# One methylene molecule leaves a magnetic field

A triplet CH₂ molecule stays in thermal equilibrium while the field is slowly removed. Its spin projection $M$ fluctuates, with zero-field splitting neglected. The cumulant energy $E_\lambda$ is the part of the electron repulsion not captured by products of one-electron density matrices. It contains the spin density, proportional to $M$, squared. Panel (b) uses full configuration interaction in a minimal basis, with the carbon core frozen.

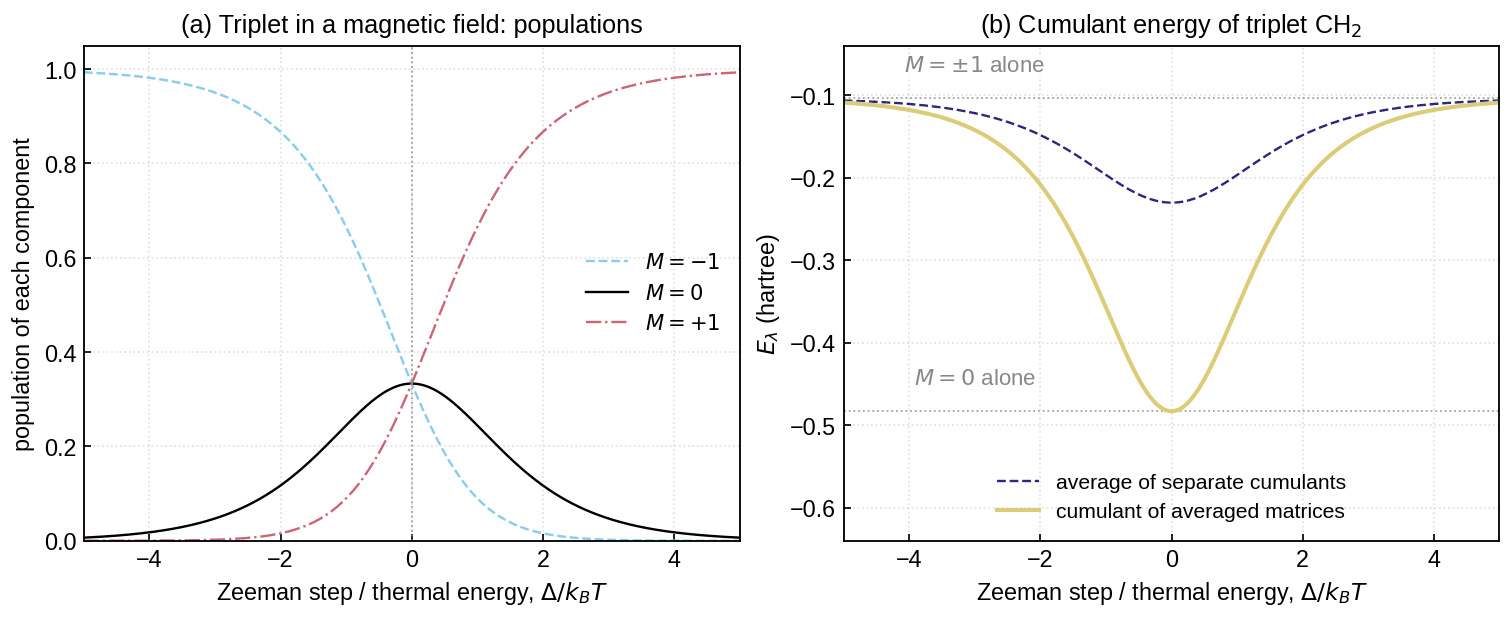

**Exercise.** Follow the molecule from $\Delta/k_BT=2$ to $0$. Using panel (b) alone, find the factor by which the variance of $M$ changes. Check the endpoint in panel (a). Does the electronic energy, Zeeman term aside, change too?

**Solution.** Let $d$ be the distance between the dotted lines. Averaging separate cumulants puts $d\langle M^2\rangle$ above the lower line; averaging the matrices first puts $d\langle M\rangle^2$ there. The gap between the curves is therefore

$$d\left(\langle M^2\rangle-\langle M\rangle^2\right).$$

With $d\approx0.38$ hartree, the gap is about $0.06$ at the start and $0.25$ at the end. The variance rises from $0.16$ to $0.66$, about fourfold.

In panel (a), the endpoint variance is twice the height at which the three curves meet, since $\langle M\rangle=0$.

The electronic energy stays fixed: all three components share it, and the remaining energy terms offset every change in $E_\lambda$.